# Resetting a nanomagnet bit: how speed limits respond to a change

A CoFeB nanomagnet stores a bit in two opposite easy directions. Reset takes the bit from equal odds to state 0 and leaves an error probability $\varepsilon$ of state 1. If one condition changes, in which direction do the reset time and the dissipation move, and by how much? Two models, each with its speed limit, supply the answer. Below, $\Sigma$ is the total entropy production in units of $k_B$, and the surroundings are a single bath at temperature $T$.

## The two limits

**Jumps.** Let each pair $e$ of connected states carry a forward probability flow $f_e$ and a reverse flow $r_e$, both positive. With local detailed balance, the entropy production rate $\sigma$ and the activity $K$ (all jumps per unit time, both directions counted) are

$$\sigma=\sum_e (f_e-r_e)\ln\frac{f_e}{r_e},\qquad K=\sum_e (f_e+r_e).$$

Set $u=\tfrac12\ln(f_e/r_e)$, so that $(f_e-r_e)/(f_e+r_e)=\tanh u$. The derivative of $u-\tanh u$ is $\tanh^2u\ge 0$, hence $|u|\ge|\tanh u|$ and

$$(f_e-r_e)\ln\frac{f_e}{r_e}\ \ge\ \frac{2(f_e-r_e)^2}{f_e+r_e}.$$

Each net flow changes two occupations, so the Cauchy–Schwarz inequality gives

$$\sum_x|\dot p_x|\le 2\sum_e|f_e-r_e|\le\sqrt{2\sigma K}.$$

Integrating over the duration $\tau$ and applying the same inequality in time yields

$$\tau\ \ge\ \tau_{\min}=\frac{L^2}{2\Sigma\langle K\rangle},\qquad L=\sum_x|p_x(\tau)-p_x(0)|,$$

where $\langle K\rangle$ is the time average of $K$.

**Diffusion.** Let an angle $\varphi$ on the line move by overdamped diffusion with constant $D$. If $v$ is the probability current divided by the density $p$, then $\sigma=\int v^2p\,d\varphi/D$. Let $Q_t(s)$ be the angle below which a fraction $s$ of the probability lies. This point moves with velocity $v$, so

$$\Sigma=\frac1D\int_0^\tau\!dt\int_0^1\!ds\,(\partial_tQ_t)^2\ \ge\ \frac{W_2^2}{D\tau},\qquad W_2^2=\int_0^1(Q_\tau-Q_0)^2ds.$$

Here $W_2$ is the $L^2$ Wasserstein distance. Equality holds when each $Q_t(s)$ moves at constant speed: straight-line transport.

## Base case for jumps

Take two states and hold the reset field constant. State 1 lies above state 0 by an assumed 10 $k_BT$, written $b\,k_BT$. The rates out of states 1 and 0 are $k_\downarrow=ke^{b/2}$ and $k_\uparrow=ke^{-b/2}$, with an assumed $k$ of 10⁸ s⁻¹. The target is $\varepsilon$ = 0.001.

With $\Gamma=k_\downarrow+k_\uparrow$ and $q=k_\uparrow/\Gamma=1/(1+e^b)$, the occupation of state 1 is $p(t)=q+(\tfrac12-q)e^{-\Gamma t}$. For $q<\varepsilon<\tfrac12$ the reset takes

$$\tau=\frac1\Gamma\ln\frac{1/2-q}{\varepsilon-q}.$$

The net downward flow is $-\dot p$, and $\ln[k_\downarrow p/(k_\uparrow(1-p))]=b+\ln[p/(1-p)]$. Integrating over $p$ from $\varepsilon$ to $\tfrac12$ gives

$$\Sigma=b\left(\tfrac12-\varepsilon\right)-\ln2+H(\varepsilon),$$

with $H(\varepsilon)=-\varepsilon\ln\varepsilon-(1-\varepsilon)\ln(1-\varepsilon)$. The mean number of jumps is

$$N=\tau\langle K\rangle=2q(1-q)\Gamma\tau+(1-2q)\left(\tfrac12-\varepsilon\right).$$

Since $L=1-2\varepsilon$, the base values are $\Sigma$ = 4.30, $N$ = 0.500, $\tau$ = 0.422 ns and $\tau_{\min}$ = 0.0977 ns.

## Change 1: a higher barrier

**Reasoning.** Let the rates follow an Arrhenius law, and raise the barrier seen from both states by 2 $k_BT$. Both rates fall by the same factor, so the bit passes through the same occupations more slowly. Neither $\Sigma$ nor $N$ changes. Both $\tau$ and $\tau_{\min}$ must grow by the exponential of the barrier rise in units of $k_BT$.

**Calculation.** The factor is 7.39. The reset time becomes 3.12 ns and its lower limit 0.722 ns, while $\Sigma$ stays at 4.30. The higher barrier costs time and no additional entropy production.

## Change 2: a stronger reset field

**Reasoning.** Restore the barrier and raise $b$ from 10 to 12 at fixed $k$, $T$ and $\varepsilon$. The downward rate rises and the upward rate falls, so $\tau$ shrinks. The formula for $\Sigma$ is linear in $b$, so $\Sigma$ grows by $L\,\Delta b/2$.

The lower limit obeys $\tau_{\min}/\tau=L^2/(2\Sigma N)$. At least $L/2$ jumps are needed to move the probability, and the base value of $N$ exceeds this by 0.10 percent. Thus $N$ can drop by very little compared with the rise of $\Sigma$, and $\tau_{\min}$ must fall by a larger factor than $\tau$.

**Calculation.** $\Sigma$ rises by 0.998 to 5.30. The reset time falls to 0.154 ns, a factor of 2.74. The limit falls to 0.0290 ns, a factor of 3.37. The stronger field buys speed with dissipation, and the reset moves further from its limit in relative terms.

The plot below shows $\tau$ and $\tau_{\min}$ against $b$ on a logarithmic time axis, with $k$ = 10⁸ s⁻¹ and $\varepsilon$ = 0.001 held fixed. Both times fall as the field grows, and the widening gap between the curves shows the ratio $\tau/\tau_{\min}$ increasing.

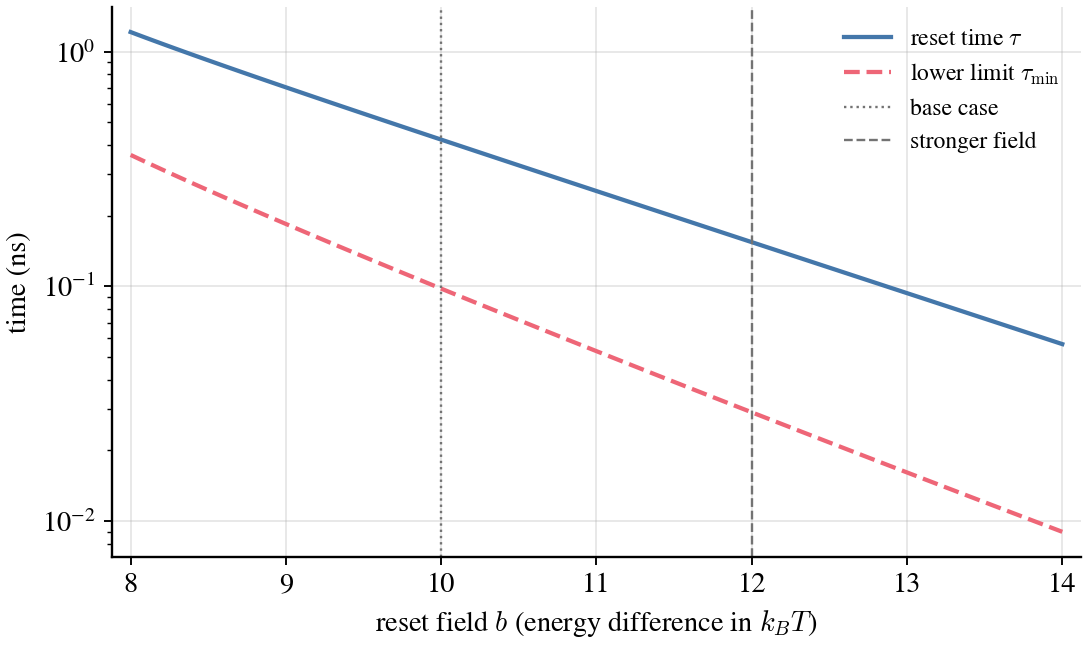

## Base case for diffusion

A second, separate model resolves the angle. The easy directions are $\varphi=0$ and $\varphi=\pi$, and reset turns the magnet through $\varphi=\pi/2$. Initially the density is uniform in two wells of assumed width $w$ = 0.5 rad, each holding half the probability. Finally it is uniform in the well at 0. Integrating the squared displacement of $Q_t(s)$ gives

$$W_2^2=\frac{\pi^2}{2}-\frac{\pi w}{4}+\frac{w^2}{12}.$$

The torque is assumed to be freely controllable in angle and time, so straight-line transport is available: one block is squeezed into half of the final well, and the other slides over into the remaining half.

The occupied width halves, so the system entropy changes by $-k_B\ln2$. The heat released to the bath is therefore

$$Q=k_BT(\ln2+\Sigma).$$

At $T$ = 300 K, with an assumed $D$ of 10⁹ rad²/s and a duration of 2 ns, the minimum is $\Sigma$ = 2.28, with $Q$ = 76.9 meV.

## Change 3: half the duration

**Reasoning.** The distance $W_2$ is fixed by the end states, so the minimum $\Sigma$ doubles. The $\ln2$ term does not, so the heat grows by less than a factor of two.

**Calculation.** $\Sigma$ becomes 4.56 and $Q$ becomes 136 meV, which is 1.77 times the base value.

## Change 4: a warmer magnet

**Reasoning.** Return to the base duration and raise $T$ to 360 K, keeping $w$ and the mobility $\mu$ fixed. The Einstein relation $D=\mu k_BT$ makes $D$ grow with $T$, so the minimum $\Sigma$ falls as $1/T$. The product

$$k_BT\,\Sigma=\frac{W_2^2}{\mu\tau}$$

does not depend on $T$. The heat therefore rises by $k_B\,\Delta T\ln2$.

**Calculation.** $\Sigma$ falls to 1.90. The heat rises by 3.58 meV to 80.5 meV.

## Change 5: an accelerating schedule

**Reasoning.** Return to the base temperature. Keep the end states and the duration, but let each $Q_t(s)$ cover the fraction $(t/\tau)^2$ of its path by time $t$. The speed is no longer constant, so $\Sigma$ must exceed the minimum. With $x=t/\tau$, the factor is

$$\int_0^1(2x)^2dx=\frac43.$$

**Calculation.** $\Sigma$ rises from 2.28 to 3.04, and the heat rises to 96.6 meV.

## The responses together

| Change | Time | Entropy production |
|---|---|---|
| Higher barrier | $\tau$ and $\tau_{\min}$ grow by the same factor | unchanged |
| Stronger field | $\tau$ falls, $\tau_{\min}$ falls by a larger factor | rises by $L\,\Delta b/2$ |
| Half the duration | halved | minimum doubles |
| Warmer, same mobility | fixed | minimum falls as $1/T$ |
| Accelerating schedule | fixed | 4/3 of the minimum |